\section{Relaxation exponent and instrument gain from paired relaxation and creep data}

The relaxation modulus $E(t)$ and the creep compliance $D(t)$ of a linear viscoelastic solid determine each other. This appendix derives the resulting constraint on their product and uses it to infer three parameters from readings on a model glassy moulding compound: the relaxation exponent, the modulus at a reference time, and the gain of the creep instrument. Random and systematic errors of the readings are then carried through to these parameters.

\subsection{Convolution identity and bound on the product}

Consider a bar under uniaxial stress $\sigma$ with small strain $\varepsilon$, both positive in tension. The temperature is constant, inertia is left out, the material does not age, and the bar is free of stress and strain for $t<0$. The modulus $E(t)$ is the stress per unit strain after a strain step at $t=0$, and the compliance $D(t)$ is the strain per unit stress after a stress step. We take $E$ to be positive, non-increasing and integrable at $t=0$, and $D$ to be non-negative, non-decreasing and absolutely continuous. For a linear response, Boltzmann's superposition principle gives
\begin{equation}
\sigma(t)=E(t)\,\varepsilon(0^+)+\int_0^t E(t-t')\,\dot\varepsilon(t')\,dt' .
\label{eq:boltzmann}
\end{equation}
In a creep test the stress has a constant value $\sigma_0$ and the strain is $\sigma_0D(t)$. Inserting both and dividing by $\sigma_0$ yields
\begin{equation}
1=E(t)\,D(0^+)+\int_0^t E(t-t')\,\dot D(t')\,dt' .
\label{eq:unit}
\end{equation}
The right-hand side is the time derivative of the convolution of $E$ and $D$. That convolution vanishes at $t=0$, so integration gives
\begin{equation}
\int_0^t E(t-t')\,D(t')\,dt'=t .
\label{eq:conv}
\end{equation}
To bound the product at equal times, write $D(t)=D(0^+)+\int_0^t\dot D\,dt'$, multiply by $E(t)$ and subtract the result from Eq.~\eqref{eq:unit}:
\begin{equation}
1-E(t)D(t)=\int_0^t\bigl[E(t-t')-E(t)\bigr]\,\dot D(t')\,dt'\;\ge\;0 .
\label{eq:bound}
\end{equation}
The bracket is non-negative because $E$ does not increase, and $\dot D$ is non-negative because $D$ does not decrease. Hence $E(t)D(t)\le1$ for every pair that meets the premises.

\subsection{The power-law solid}

The model compound is assumed to relax as a power law at all $t>0$,
\begin{equation}
E(t)=E_0\,(t/t_0)^{-n},\qquad 0<n<1 ,
\label{eq:power}
\end{equation}
where $t_0$ is a chosen reference time and $E_0=E(t_0)$. The condition $n<1$ makes $E$ integrable at the origin. With the trial form $D(t)=D_0(t/t_0)^n$ and the substitution $t'=ut$, the left-hand side of Eq.~\eqref{eq:conv} becomes Euler's beta integral,
\begin{equation}
E_0D_0\,t\int_0^1(1-u)^{-n}u^{n}\,du
=E_0D_0\,t\,\Gamma(1-n)\,\Gamma(1+n)
=E_0D_0\,t\,\frac{n\pi}{\sin n\pi},
\end{equation}
where the last step uses the reflection formula of the gamma function. This equals $t$ for a suitable $D_0$, and by Titchmarsh's convolution theorem the solution is unique. The product is therefore independent of time:
\begin{equation}
E(t)D(t)=g(n),\qquad g(n)=\frac{\sin n\pi}{n\pi}.
\label{eq:product}
\end{equation}
Euler's product $g(n)=\prod_{k\ge1}(1-n^2/k^2)$ shows that $g$ falls monotonically from 1 to 0 as $n$ goes from 0 to 1, in agreement with Eq.~\eqref{eq:bound}. The error analysis needs the logarithm of $g$ and its derivative $h$:
\begin{equation}
\ln g=-\frac{\pi^2n^2}{6}+O(n^4),\qquad
h(n)\equiv\frac{d\ln g}{dn}=\pi\cot n\pi-\frac1n=-\frac{\pi^2n}{3}+O(n^3).
\label{eq:h}
\end{equation}

\subsection{Data and observation model}

Table~\ref{tab:data} lists $N=5$ pairs of readings $E_i$ and $D_i$ at times $t_i$. They were made up for this exercise and rounded as data are, and they describe no real compound. Each reading has a stated relative standard deviation $s=0.3\,\%$, rounding included.

\begin{table}[ht]
\centering
\caption{Made-up relaxation and creep readings on the model compound, and their products.}
\label{tab:data}
\begin{tabular}{rccc}
\hline
$t_i$ (s) & $E_i$ (GPa) & $D_i$ (GPa$^{-1}$) & $E_iD_i$ \\
\hline
1 & 27.1 & 0.0373 & 1.011 \\
10 & 24.0 & 0.0421 & 1.010 \\
100 & 21.4 & 0.0471 & 1.008 \\
1000 & 19.1 & 0.0532 & 1.016 \\
10000 & 16.9 & 0.0599 & 1.012 \\
\hline
\end{tabular}
\end{table}

We treat the readings as step responses taken at times free of error. The relaxation instrument is taken as correctly calibrated, whereas the creep instrument multiplies the true compliance by an unknown constant gain $c$:
\begin{equation}
E_i=E(t_i)\,\exp(e_i),\qquad D_i=c\,D(t_i)\,\exp(d_i).
\label{eq:obs}
\end{equation}
The $2N$ errors $e_i$ and $d_i$ are independent Gaussian variables with mean zero and standard deviation $s$. The task is to find $n$, $E_0$ and $c$ with their uncertainties.

Choose $t_0=100$~s, the geometric mean of the $t_i$, and the unit $E_u=1$~GPa. Define $x_i=\ln(t_i/t_0)$, $y_i=\ln(E_i/E_u)$ and $z_i=\ln(D_iE_u)$. Then $\sum_i x_i=0$ and $S\equiv\sum_i x_i^2=53.02$. Equations~\eqref{eq:power}, \eqref{eq:product} and \eqref{eq:obs} become
\begin{equation}
y_i=a-nx_i+e_i,\qquad z_i=b+nx_i+d_i ,
\label{eq:linear}
\end{equation}
with $a=\ln(E_0/E_u)$ and $a+b=\ln[c\,g(n)]$. The problem is linear in $a$, $b$ and $n$, and the viscoelastic identity enters through the meaning of $a+b$.

\subsection{Inversion}

For these errors the likelihood is largest at the minimum of
\begin{equation}
Q=\sum_{i=1}^N\Bigl[(y_i-a+nx_i)^2+(z_i-b-nx_i)^2\Bigr].
\end{equation}
Because the $x_i$ sum to zero, the three conditions $\partial Q/\partial a=\partial Q/\partial b=\partial Q/\partial n=0$ decouple. With a hat marking an estimate, they give
\begin{equation}
\hat a=\frac1N\sum_i y_i,\qquad
\hat b=\frac1N\sum_i z_i,\qquad
\hat n=\frac{1}{2S}\sum_i x_i\,(z_i-y_i).
\label{eq:est}
\end{equation}
The sum $\hat L=\hat a+\hat b$ is the mean of $\ln(E_iD_i)$, and the remaining parameters follow as
\begin{equation}
\hat E_0=E_u\exp(\hat a),\qquad \ln\hat c=\hat L-\ln g(\hat n).
\label{eq:back}
\end{equation}
The exponent thus comes from the time dependence of the ratio $D_i/E_i$, and the gain from the level of the product $E_iD_i$. The data give $\hat a=3.0636$, $\hat b=-3.0521$, $\hat L=0.01145$ and $\hat n=0.05112$, so that the true product is estimated as $g(\hat n)=0.99571$.

\subsection{Propagation of random errors}

The estimators in Eq.~\eqref{eq:est} are linear in the logarithms of the readings. Arbitrary changes $\delta y_i$ and $\delta z_i$ therefore shift them by
\begin{equation}
\delta\hat a=\frac1N\sum_i\delta y_i,\qquad
\delta\hat b=\frac1N\sum_i\delta z_i,\qquad
\delta\hat n=\frac{1}{2S}\sum_i x_i\,(\delta z_i-\delta y_i).
\label{eq:shift}
\end{equation}
Put $\delta y_i=e_i$ and $\delta z_i=d_i$, square and average. Independence removes the cross terms and leaves the variances
\begin{equation}
s_a^2=s_b^2=\frac{s^2}{N},\qquad s_L^2=\frac{2s^2}{N},\qquad s_n^2=\frac{s^2}{2S}.
\label{eq:var}
\end{equation}
The covariances of $\hat n$ with $\hat a$ and $\hat b$ are proportional to $\sum_i x_i$ and vanish. The estimates $\hat a$ and $\hat b$ are uncorrelated because they use different readings. To first order in the errors, Eq.~\eqref{eq:back} gives $\delta\hat E_0/E_0=\delta\hat a$ and $\delta\hat c/c=\delta\hat L-h\,\delta\hat n$, so that
\begin{equation}
\frac{s_{E_0}}{E_0}=\frac{s}{\sqrt N},\qquad
\frac{s_c}{c}=s\,\sqrt{\frac2N+\frac{h^2}{2S}} .
\label{eq:varback}
\end{equation}
With $h(\hat n)=-0.1685$, the inferred parameters and their standard deviations are
\begin{equation}
\begin{aligned}
\hat n&=0.05112\pm0.00029,\\
\hat E_0&=(21.40\pm0.03)\ \mathrm{GPa},\\
\hat c&=1.0159\pm0.0019.
\end{aligned}
\label{eq:result}
\end{equation}
The creep instrument is inferred to read $1.6\,\%$ high. In the relative error of its gain, the scatter of the products contributes $s_L=0.19\,\%$ and the uncertainty of the exponent contributes $|h|s_n=0.0049\,\%$, the two adding in quadrature. Replacing Eq.~\eqref{eq:product} by the elastic relation $ED=1$ would lower $\ln\hat c$ by $|\ln g|=0.0043$, which is 2.3 standard deviations.

\subsection{Consistency of the data with the model}

The evidence for a gain above unity does not depend on the power law. By Eqs.~\eqref{eq:bound} and \eqref{eq:obs}, the expectation of $\hat L$ is at most $\ln c$ for any admissible pair $E$, $D$. Every product in Table~\ref{tab:data} exceeds 1, and $\hat L$ lies 6.0 standard deviations above zero. Under the stated premises the hypothesis $c=1$ is rejected at that level.

The power law itself is tested by the residuals. With three fitted parameters, $Q_{\min}/s^2$ follows a chi-squared distribution with $2N-3=7$ degrees of freedom, whose mean is 7 and whose standard deviation is 3.7. The data give 5.2, within one standard deviation of the mean.

Equation~\eqref{eq:product} also requires the two curves to share one exponent. Separate fits give
\begin{equation}
\hat n_E=-\frac1S\sum_i x_iy_i=0.05093,\qquad
\hat n_D=\frac1S\sum_i x_iz_i=0.05131.
\end{equation}
These estimates are independent and each has variance $s^2/S$. Their difference, 0.00037, is smaller than its standard deviation $s\sqrt{2/S}=0.00058$, so the data are consistent with a constant product.

\subsection{Conditioning of the product as a measure of the exponent}

Since $g$ is monotonic, a known gain would allow a second estimate $n_P$ of the exponent, defined by $\ln g(n_P)=\hat L-\ln c$. Differentiation gives
\begin{equation}
\frac{\delta n_P}{n}=\frac{\delta\hat L-\delta\ln c}{n\,h(n)},\qquad
\frac{1}{n\,h(n)}=-\frac{3}{\pi^2n^2}+O(1).
\label{eq:cond}
\end{equation}
The amplification diverges as $n\to0$ because the product departs from unity at second order in $n$. At the fitted exponent, a relative error in the product or in the gain is multiplied in magnitude by 116. The first-order standard deviation of $n_P$ is $s_P=s_L/|h|=0.0113$, and
\begin{equation}
\frac{s_P}{s_n}=\frac{2}{|h|}\sqrt{\frac SN}=38.7.
\end{equation}
This ratio does not contain $s$, so a uniform improvement of the readings leaves it unchanged. Solving $\ln g(n_P)=\ln g(\hat n)\pm s_L$ without linearisation gives an interval from 0.038 to 0.061. Moreover, an unrecognised gain error of $1/g-1=0.43\,\%$ raises the expectation of $\hat L$ to zero, which mimics an elastic solid. For the present data with $c$ set to 1, the equation for $n_P$ has no root in $0<n<1$. At this exponent the slopes therefore determine $n$ more precisely than the product does, and the product serves to determine the gain.

How closely can the level of the product alone fix the exponent? The figure shows $c\,g(n)$ against $n$ for the fitted gain $\hat c=1.0159$ and for $c=1$, with horizontal lines one standard deviation above and below the measured level $\exp\hat L=1.0115$. The curve for $\hat c$ is so flat that it stays between these lines from $n=0.038$ to $0.061$, whereas the slopes fix $\hat n$ (vertical line) to $\pm0.00029$; the curve for $c=1$ lies below unity and never reaches the measured level.

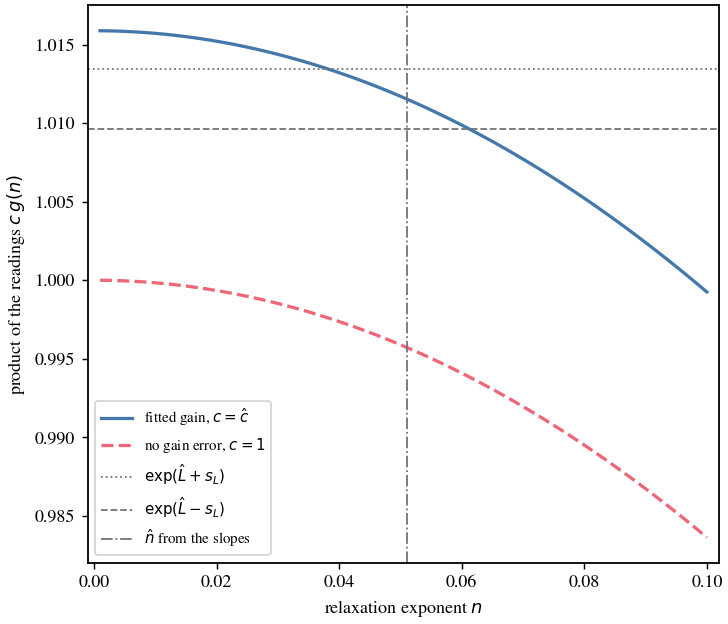

\subsection{Propagation of systematic errors}

Suppose that the relaxation instrument also has a constant gain $c_E$. Then $\delta y_i=\ln c_E$ for all $i$, and Eq.~\eqref{eq:shift} leaves $\hat n$ unchanged, while $\hat E_0$ estimates $c_EE_0$ and $\hat c$ estimates $c_Ec$. Multiplying $E_0$ and $c$ by any positive factor and dividing $c_E$ by the same factor changes no reading, so the data cannot separate these three quantities. An independent calibration uncertainty of $\ln c_E$, assumed to be $s_{\mathrm{cal}}=1\,\%$, raises the relative error of $E_0$ from $0.13\,\%$ to $(s^2/N+s_{\mathrm{cal}}^2)^{1/2}=1.01\,\%$.

Suppose instead that the imposed strain and the imposed stress each rise linearly over a time $t_r$ and then stay constant, with $t$ counted from the start of loading. By superposition, a reading at $t>t_r$ is the mean of the step response over the interval from $t-t_r$ to $t$. For a response proportional to $t^p$, and with $r=t_r/t$, the reading is multiplied by
\begin{equation}
f(p,r)=\frac1r\int_0^r(1-u)^p\,du=\frac{1-(1-r)^{1+p}}{(1+p)\,r},
\label{eq:ramp}
\end{equation}
whose logarithm has the expansion
\begin{equation}
\ln f(p,r)=-\frac{pr}{2}+\Bigl(\frac{p^2}{24}-\frac p6\Bigr)r^2+O(r^3).
\end{equation}
The shifts are $\delta y_i=\ln f(-n,r_i)$ and $\delta z_i=\ln f(n,r_i)$, with $r_i=t_r/t_i$. Terms odd in $p$ cancel in their sum and add in their difference. To leading order, Eq.~\eqref{eq:shift} then gives
\begin{equation}
\delta\hat n\simeq-\frac{n}{2S}\sum_i x_ir_i,\qquad
\delta\hat L\simeq\frac{n^2}{12N}\sum_i r_i^2 .
\end{equation}
For an assumed loading time $t_r=0.1$~s, the full factor of Eq.~\eqref{eq:ramp} evaluated at $\hat n$ gives $\delta\hat n=0.00024$, an overestimate by 0.83 standard deviations. The accompanying shift of $\hat L$ is 0.49 parts per million, less than a hundredth of $s_L$. Such a ramp cannot account for the excess of the products over unity.

\subsection{Predictions of the fitted model}

Return to step loading and $c_E=1$, and let $x=\ln(t/t_0)$. The fitted response functions are $\ln(E/E_u)=\hat a-\hat nx$ and $\ln(DE_u)=\ln g(\hat n)-\hat a+\hat nx$, the latter being free of the creep gain. Since $\hat a$ and $\hat n$ are uncorrelated, their relative errors are, to first order,
\begin{equation}
\frac{s_E}{E}=s\sqrt{\frac1N+\frac{x^2}{2S}},\qquad
\frac{s_D}{D}=s\sqrt{\frac1N+\frac{(x+h)^2}{2S}} .
\end{equation}
At $t=1.00 \times 10^{6}$~s, which lies beyond the data and thus rests on the premise that Eq.~\eqref{eq:power} holds at all times, the model gives $E=(13.37\pm0.04)$~GPa and $D=(0.0745\pm0.0002)$~GPa$^{-1}$. A bar of the model compound held since $t=0$ at a strain of $0.1\,\%$ then carries a stress of $(13.37\pm0.04)$~MPa.